\section*{Electron speed in the Bethe form of the inelastic mean free path}

The inelastic mean free path (IMFP) $\lambda$ converts a photoelectron intensity into a film thickness. The Bethe form, the logarithmic part of the TPP-2M equation, reads
\begin{equation}
\lambda_0=\frac{E}{E_p^2\,\beta\,\ln(\gamma E)},
\label{bethe}
\end{equation}
with $E$ the kinetic energy of the electron inside the solid, $E_p$ the free-electron plasmon energy, and $\beta$ and $\gamma$ two constants of the material. One assumption in it is that the electron obeys $E=mv^2/2$. This tutorial locates that assumption, drops it, derives the first correction, and evaluates it for a model copper line probed with electrons of 8 keV.

\subsection*{Conventions and premises}

SI units are used; $e>0$ is the elementary charge, $m$ the electron rest mass, $c$ the speed of light and $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ the Bohr radius. Fields vary as $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, and $\varepsilon$ is the relative dielectric function. The subscript 0 on $\lambda$, $v$ and $L$ marks quantities computed with $E=mv^2/2$.

The premises kept throughout are these.
\begin{itemize}
\item The electron crosses a uniform, isotropic, unbounded solid in a straight line at constant speed $v$.
\item The solid responds linearly, with $\varepsilon(\omega)$ independent of $q$ up to a cutoff wave number $Q$. Losses with $q>Q$ are not counted, and $Q$ does not depend on $E$.
\item Energy is lost in quanta $\hbar\omega$.
\end{itemize}

\subsection*{Step 1: the loss rate in terms of speed}

The charge density of the moving electron has the Fourier transform $-2\pi e\,\delta(\omega-\mathbf q\cdot\mathbf v)$. Gauss's law turns it into the potential of the longitudinal field,
\begin{equation}
\phi(\mathbf q,\omega)=-\frac{2\pi e\,\delta(\omega-\mathbf q\cdot\mathbf v)}{\varepsilon_0\,\varepsilon(\omega)\,q^2}.
\end{equation}
The electron loses power $e\,\mathbf v\cdot\mathbf E$, with $\mathbf E$ taken at its own position. Since $\varepsilon(-\omega)=\varepsilon^*(\omega)$, the imaginary part of $1/\varepsilon$ is what survives the integral over $\mathbf q$:
\begin{equation}
P=\frac{e^2}{\varepsilon_0}\int_{q<Q}\frac{d^3q}{(2\pi)^3}\,
\frac{\omega}{q^2}\,\mathrm{Im}\!\left[\frac{-1}{\varepsilon(\omega)}\right],
\qquad \omega=\mathbf q\cdot\mathbf v .
\end{equation}
Positive and negative $\omega$ contribute equally, so the integral is twice its part with $\omega>0$. Dividing the integrand by $\hbar\omega$ counts quanta per unit time, and dividing by $v$ counts them per unit path:
\begin{equation}
\frac1\lambda=\frac{e^2}{2\pi^2\varepsilon_0\hbar v}\int_0^{Q}\!dq\int_0^1\! d(\cos\theta)\;
\mathrm{Im}\!\left[\frac{-1}{\varepsilon(qv\cos\theta)}\right].
\end{equation}
Now change the variable from $\cos\theta$ to $\omega=qv\cos\theta$. At fixed $\omega$, the condition $\cos\theta\le1$ sets the lower limit $q_{\min}=\omega/v$, and $\int dq/q$ gives a logarithm. With $e^2/(2\pi^2\varepsilon_0)=2\hbar^2/(\pi m a_0)$,
\begin{equation}
\frac1\lambda=\frac{2}{\pi a_0 m v^2}\int_0^{\hbar Qv}\! d(\hbar\omega)\;
\mathrm{Im}\!\left[\frac{-1}{\varepsilon(\omega)}\right]\ln\frac{Qv}{\omega}.
\label{speed}
\end{equation}
The kinetic energy has not appeared yet. The rest mass $m$ in this equation comes from the definition of $a_0$; it is not the inertia of the fast electron.

\subsection*{Step 2: the plasmon of a free-electron metal}

For free electrons of density $n$ with damping rate $g$,
\begin{equation}
\varepsilon(\omega)=1-\frac{\omega_p^2}{\omega(\omega+ig)},\qquad
\omega_p^2=\frac{ne^2}{\varepsilon_0m}.
\end{equation}
As $g\to0$ the loss function $\mathrm{Im}[-1/\varepsilon]$ shrinks to a line at $\omega_p$ whose area over positive frequencies is $\pi\omega_p/2$. With $E_p=\hbar\omega_p$ and $Qv>\omega_p$, equation (\ref{speed}) becomes
\begin{equation}
\frac1\lambda=\frac{E_p}{a_0mv^2}\,\ln\frac{Qv}{\omega_p}.
\label{plasmon}
\end{equation}

A moving charge also carries a transverse electric field, which could add a loss of relative order $v^2/c^2$. It has to be checked before equation (\ref{plasmon}) is used for a relativistic correction. Maxwell's equations give the power lost to this field as
\begin{equation}
P_T=-\frac{e^2}{\varepsilon_0}\int_{q<Q}\frac{d^3q}{(2\pi)^3}\,
\frac{i\omega\,v^2(1-\cos^2\theta)}{q^2c^2-\varepsilon(\omega)\,\omega^2}.
\end{equation}
For $g\to0$ and $\omega=qv\cos\theta$ the denominator is
\begin{equation}
q^2(c^2-v^2\cos^2\theta)+\omega_p^2 .
\end{equation}
It is positive for every angle because $v<c$, and it is even in $\cos\theta$. The numerator is odd in $\cos\theta$, so the integral vanishes. In the undamped free-electron metal the transverse field takes no energy from the electron, and equation (\ref{plasmon}) holds for any $v<c$ under the stated premises.

\subsection*{Step 3: where the assumption enters}

To obtain a formula in $E$, the speed must be eliminated. Setting $v_0=\sqrt{2E/m}$ in equation (\ref{plasmon}) gives
\begin{equation}
\frac1{\lambda_0}=\frac{E_p}{2a_0E}\,L_0,\qquad
L_0=\ln\frac{Qv_0}{\omega_p}=\frac12\ln(\gamma E),\qquad
\gamma=\frac{2Q^2}{m\omega_p^2}.
\label{nonrel}
\end{equation}
This is equation (\ref{bethe}) with $\beta=1/(4a_0E_p)$.

The same substitution in equation (\ref{speed}) gives the form for a general loss function, provided that function vanishes above $\hbar Qv$:
\begin{equation}
\beta E_p^2=\frac1{2\pi a_0}\int_0^\infty\mathrm{Im}\!\left[\frac{-1}{\varepsilon}\right]d(\hbar\omega).
\end{equation}
In $\gamma$, the frequency $\omega_p$ is then replaced by $\bar\omega$, where $\ln\bar\omega$ is the average of $\ln\omega$ weighted with the loss function.

The assumption $E=mv^2/2$ has thus been used twice:
\begin{enumerate}
\item in the prefactor, where $1/v^2$ became $m/(2E)$. The factor $1/v^2$ combines the time spent per unit path with the conversion from angle to frequency;
\item in the logarithm, where the smallest wave number $\omega/v$ was expressed through $E$.
\end{enumerate}

\subsection*{Step 4: dropping the assumption}

Let $\tau=E/(mc^2)$. The total energy is $mc^2(1+\tau)$, so the Lorentz factor is $1+\tau$ and
\begin{equation}
\frac{v^2}{c^2}=1-\frac1{(1+\tau)^2}.
\end{equation}
The ratio of $mv^2/2$ to the true kinetic energy is therefore
\begin{equation}
s=\frac{mv^2}{2E}=\frac{1+\tau/2}{(1+\tau)^2}=1-\frac32\tau+O(\tau^2).
\label{s}
\end{equation}
At a given kinetic energy the electron is slower than $v_0$, since $s<1$ for $\tau>0$. Equation (\ref{plasmon}) contains the speed through $mv^2=2sE$ alone, so the repair is to write $sE$ for $E$ in both places:
\begin{equation}
\lambda=\frac{sE}{E_p^2\,\beta\,\ln(\gamma sE)} .
\label{rel}
\end{equation}
For a general loss function this equation covers the losses to the longitudinal field alone, since equation (\ref{speed}) was derived from that field. For the undamped free-electron metal the transverse loss vanishes, as shown in Step 2.

Dividing by the nonrelativistic result,
\begin{equation}
\frac{\lambda}{\lambda_0}=\frac{s}{1+\dfrac{\ln s}{2L_0}} .
\label{ratio}
\end{equation}
To first order in $\tau$, $\ln s=-3\tau/2$, and the result is
\begin{equation}
\boxed{\;\frac{\lambda-\lambda_0}{\lambda_0}=-\frac32\,\frac{E}{mc^2}\left(1-\frac1{2L_0}\right)\;}
\label{first}
\end{equation}
The two terms have opposite signs. A slower electron has a larger prefactor $1/v^2$, which shortens $\lambda$. It also has a larger $q_{\min}$, which removes part of the wave-number range and lengthens $\lambda$. For $L_0>1/2$ the prefactor term is the larger of the two.

\subsection*{Step 5: the size for a model copper line}

The plasmon energy follows from $n$. With $N_v$ electrons counted per atom, mass density $\rho$ in g/cm$^3$ and molar mass $M$ in g/mol,
\begin{equation}
E_p=K\sqrt{\frac{N_v\rho}{M}} ,
\end{equation}
where $K=$ 28.8 eV follows from the constants in $\omega_p$.

The line is modelled as an undamped free-electron metal with the atomic mass of copper, 63.546 amu. Three parameters are assumed: a density of 9 g/cm$^3$, $N_v=$ 11 electrons per atom, and a cutoff $Q=$ 15 nm$^{-1}$. The results below belong to this model and are not measured properties of copper.

The plasmon energy is $E_p=$ 36.0 eV. The Bethe constants are $\beta=$ 0.131 eV$^{-1}$\,nm$^{-1}$ and $\gamma=$ 0.0265 eV$^{-1}$. At $E=$ 8 keV,
\begin{itemize}
\item $\tau=$ 0.0157 and $s=$ 0.9770;
\item the electron moves at $v/c=$ 0.1749, whereas $\sqrt{2E/m}$ would give 0.1769;
\item the logarithm is $L_0=$ 2.68.
\end{itemize}

The parts of the correction are:

\begin{center}
\begin{tabular}{lr}
\hline
Contribution to $(\lambda-\lambda_0)/\lambda_0$ & per cent\\
\hline
Prefactor, $-3\tau/2$ & −2.35\\
Logarithm, $+3\tau/(4L_0)$ & 0.438\\
Sum, equation (\ref{first}) & −1.91\\
Without expansion, equation (\ref{ratio}) & −1.87\\
\hline
\end{tabular}
\end{center}

The IMFP drops from $\lambda_0=$ 8.789 nm to $\lambda=$ 8.624 nm. The first-order shift agrees with the unexpanded one to within 3 per cent of the shift itself. Correcting the prefactor while leaving $E$ in the logarithm would overstate the shortening, since the second row of the table would be missing.

\subsection*{Comparison with recoil}

The premise of constant speed drops another small term, which can be compared with the one just found. When the electron gives up $E_p$, its momentum falls, and momentum conservation sets the smallest transferred wave number. In the first Born approximation the integrand $dq/q$ stays as it was, and the lower limit becomes, with nonrelativistic kinematics,
\begin{equation}
q_{\min}=\frac{\sqrt{2mE}}{\hbar}\left(1-\sqrt{1-\frac{E_p}{E}}\right)
=\frac{\omega_p}{v_0}\left(1+\frac{E_p}{4E}+\dots\right).
\end{equation}
The logarithm decreases by $E_p/(4E)$, so to first order $\lambda$ grows by the fraction $E_p/(4EL_0)$. In the model line this is 0.042 per cent, less than a twentieth of the relativistic shift. The two terms also scale differently: $E/(mc^2)$ rises with energy, while $E_p/E$ falls.

\subsection*{Use 1: when to switch on the correction}

Suppose a thickness procedure tolerates a fractional error of 0.01 in $\lambda$ from this source. Both factors in equation (\ref{first}) grow with $E$ as long as $L_0>1/2$, so there is one crossing energy in that range. Let $x$ be the energy divided by 8 keV, and keep $\tau$ and $L_0$ at their values for 8 keV. The condition is
\begin{equation}
\frac32\,\tau x\left(1-\frac1{2L_0+\ln x}\right)=\delta ,
\end{equation}
with $\delta$ the tolerated fraction. For the model line the solution lies at 4.32 keV. Above this energy the first-order correction exceeds the tolerance.

The kinetic energy $E$ is varied in the plot of the fractional shortening $(\lambda_0-\lambda)/\lambda_0$, with the model line held at an atomic mass of 63.546 amu, a density of 9 g/cm$^3$, $N_v=$ 11 and $Q=$ 15 nm$^{-1}$. The first-order curve stays close to the unexpanded one and drifts above it as $E$ rises. The prefactor term alone lies above both and reaches the tolerance at a lower energy.

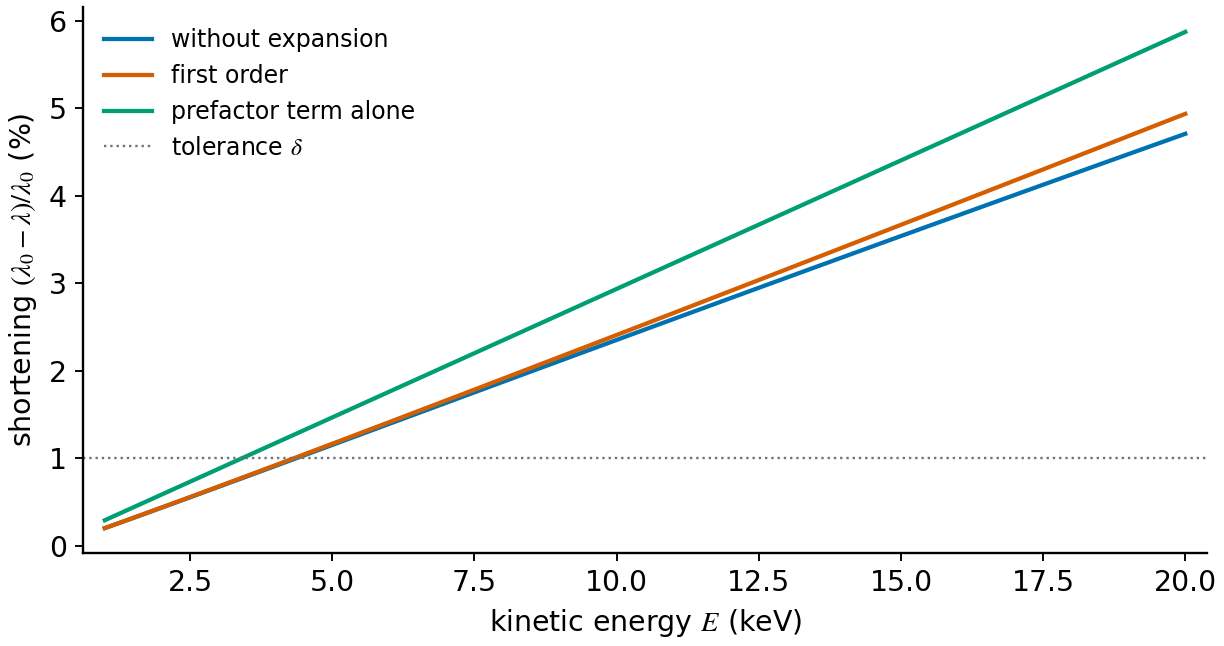

\subsection*{Use 2: effect on a film thickness}

Consider electrons of 8 keV that start in a layer below the model metal and leave along the surface normal. If elastic scattering is left out, the fraction arriving without energy loss is $I/I_0=e^{-d/\lambda}$, and the film thickness is
\begin{equation}
d=\lambda\,\ln\frac{I_0}{I}.
\end{equation}
For an example reading of $I/I_0=$ 0.3, the nonrelativistic IMFP gives $d=$ 10.58 nm and the relativistic one gives $d=$ 10.38 nm. The difference is 0.20 nm. Since $d$ is proportional to $\lambda$, the fractional error in thickness equals that in the IMFP, whatever the reading. The nonrelativistic formula overstates the thickness of the film.

\subsection*{Recipe}

\begin{enumerate}
\item Compute $\tau=E/(mc^2)$ and $s$ from equation (\ref{s}).
\item Replace $E$ by $sE$ in the prefactor and in the logarithm of the Bethe form. Leave $E_p$, $\beta$ and $\gamma$ unchanged, since they contain the response of the solid and the cutoff but not the speed of the electron.
\item For a quick estimate, multiply $\lambda_0$ by $1-\frac32\tau\,[1-1/(2L_0)]$, with $2L_0=\ln(\gamma E)$.
\end{enumerate}